# One Kohn–Sham pole, two excitations: a model of the $^1D$ pair of beryllium

## Problem

Model the Be ground state by the Kohn–Sham (KS) determinant $|0\rangle$ of configuration $1s^22s^2$. From the same orbitals build two $^1D$ configurations, the single excitation $|1\rangle$ ($2s3d$) and the double excitation $|2\rangle$ ($2p^2$). Spherical symmetry decouples their five angular components, so take one real component. Let the excited eigenstates be

$$|a\rangle=\sqrt{1-m^2}\,|1\rangle+m|2\rangle,\qquad |b\rangle=-m|1\rangle+\sqrt{1-m^2}\,|2\rangle,$$

with $0<m<1$ and $E_a<E_b$. Write frequencies as energies, $E=\hbar\omega$, and measure state energies from the ground state. In the response functions keep the resonant terms of these states, dropping antiresonant terms and all other transitions.

The following parameters are assumed, so the numerical results belong to the model.

| Quantity | Assumed value |
|---|---|
| KS transition energy $2s\to3d$, $E_q$ | 7.6 eV |
| Lower excitation energy, $E_a$ | 7.1 eV |
| Upper excitation energy, $E_b$ | 8.0 eV |
| Mixing, $m^2$ | 0.7 |

Derive and evaluate the Hartree-exchange-correlation kernel $f_{\rm Hxc}$ on this transition. Recover both excitations from it, compare with a static kernel, and express it through the Hamiltonian.

## Solution

### 1. The response functions

> **Predict.** Two configurations are present. How many poles does the KS response have?

One. The density operator is a one-body operator, so $\langle0|\hat n(\mathbf r)|2\rangle=0$. For the singlet single excitation, $\langle0|\hat n(\mathbf r)|1\rangle=\sqrt2\,\Phi(\mathbf r)$, where $\Phi=\varphi_{2s}\varphi_{3d}$ is a product of real orbitals.

In the Lehmann representation each residue is a product of transition densities. With $A(\mathbf r,\mathbf r')=2\Phi(\mathbf r)\Phi(\mathbf r')$, the KS and interacting responses are therefore $\chi_s=Ag_s$ and $\chi=Ag$, where

$$g_s=\frac1{E-E_q},\qquad g=\frac{1-m^2}{E-E_a}+\frac{m^2}{E-E_b}.$$

Here $E$ stands for $E+i0^+$. We call the residues of $g$ the weights.

### 2. The Dyson equation

The kernel is defined by $\chi=\chi_s+\chi_sf_{\rm Hxc}\chi$, with products meaning spatial integrals. Because $A$ factorises, $Af_{\rm Hxc}A=FA$, where

$$F(E)=2\iint\Phi(\mathbf r)\,f_{\rm Hxc}(\mathbf r,\mathbf r',E)\,\Phi(\mathbf r')\,d^3r\,d^3r'.$$

Since $\Phi$ is an inverse volume and $f_{\rm Hxc}$ an energy, $F$ is an energy. The Dyson equation becomes $g=g_s+g_sFg$, or

$$F=\frac1{g_s}-\frac1g.$$

### 3. The inversion

> **Predict.** Does $F$ diverge at $E_a$, at $E_b$, or somewhere else?

It diverges where $g$ vanishes. Define

$$\bar E=(1-m^2)E_a+m^2E_b,\qquad \bar E'=m^2E_a+(1-m^2)E_b.$$

Over a common denominator,

$$g=\frac{E-\bar E'}{(E-E_a)(E-E_b)},$$

so the zero lies at $\bar E'$, between the two excitations. The definitions give $\bar E+\bar E'=E_a+E_b$ and $\bar E\bar E'=E_aE_b+C$, with $C=m^2(1-m^2)(E_a-E_b)^2$. Hence

$$(E-E_a)(E-E_b)=(E-\bar E)(E-\bar E')-C,$$

and $1/g=E-\bar E-C/(E-\bar E')$. Subtracting this from $1/g_s=E-E_q$ gives

$$\boxed{F(E)=\bar E-E_q+\frac{m^2(1-m^2)(E_a-E_b)^2}{E-\bar E'}}$$

With the data, $\bar E$ = 7.73 eV, $\bar E'$ = 7.37 eV and $C$ = 0.1701 eV². Thus

$$F(E)=0.13\ \text{eV}+\frac{ 0.1701\ \text{eV}^2}{E-7.37\ \text{eV}}.$$

### 4. Recovering the excitations

> **Predict.** The poles of $g$ obey $E=E_q+F(E)$. How can this one equation give two energies, and what fixes their weights?

Multiplying by $E-\bar E'$ gives the quadratic $(E-\bar E)(E-\bar E')=C$, with roots

$$E_\pm=\frac{\bar E+\bar E'}2\pm\sqrt{\frac{(\bar E-\bar E')^2}4+C}=7.55\ \text{eV}\pm0.45\ \text{eV}.$$

Expanding $1/g=E-E_q-F(E)$ to first order about a root gives its weight,

$$Z=\frac1{1-dF/dE},\qquad \frac{dF}{dE}=-\frac{C}{(E-\bar E')^2}.$$

| Root | $E$ (eV) | $F$ (eV) | $dF/dE$ | $Z$ |
|---|---|---|---|---|
| $E_-$ | 7.10 | −0.500 | −2.33 | 0.300 |
| $E_+$ | 8 | 0.400 | −0.429 | 0.700 |

The roots are $E_a$ and $E_b$, and the weights are $1-m^2$ and $m^2$. The value of the kernel shifts each pole from $E_q$, and its slope sets the share of the KS weight that the pole receives.

### 5. A static kernel

> **Predict.** Can a well-chosen constant $F_0$ reproduce both states?

No. A constant gives

$$g=\frac1{E-E_q-F_0},$$

which has one pole, of weight 1, whatever the value of $F_0$.

Choosing the large-$E$ limit $F_0=\bar E-E_q$ puts this pole at the weighted mean $\bar E$ = 7.73 eV, between the two states. Freezing the kernel at the KS energy gives $F_0=F(E_q)$ = 0.87 eV and a pole at 8.47 eV, above both.

The energy $E$ runs across both excitations in the plot of the spectrum $-\mathrm{Im}\,g/\pi$, drawn for the assumed parameters with each pole broadened, for display only, into a Lorentzian whose half-width is a tenth of $E_b-E_a$. Either static kernel merely shifts the single KS peak from $E_q$ = 7.6 eV. The full kernel splits it into two peaks, at $E_a$ and $E_b$, with areas 0.3 and 0.7.

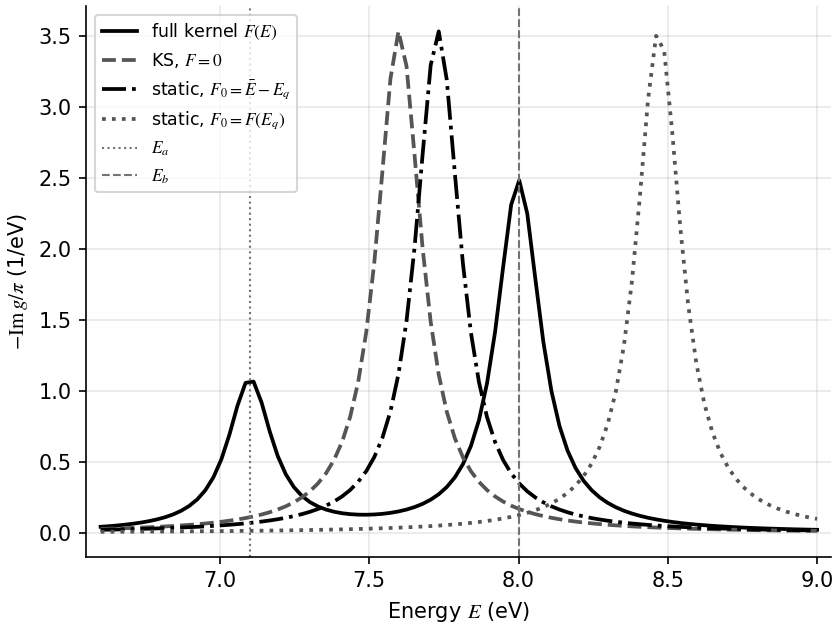

### 6. The meaning of the kernel's pole

> **Predict.** Which configuration has the mean energy $\bar E'$?

The double excitation. In the basis $|1\rangle,|2\rangle$, the Hamiltonian $H=E_a|a\rangle\langle a|+E_b|b\rangle\langle b|$ has the elements

$$H_{11}=\bar E,\qquad H_{22}=\bar E',\qquad H_{12}=m\sqrt{1-m^2}\,(E_a-E_b).$$

Therefore $C=H_{12}^2$, and

$$F(E)=H_{11}-E_q+\frac{H_{12}^2}{E-H_{22}}.$$

The constant term moves the KS transition to the mean energy of $2s3d$. The pole lies at the mean energy of $2p^2$, 7.37 eV in this model, and its residue is the square of the coupling between the configurations, $|H_{12}|$ = 0.412 eV.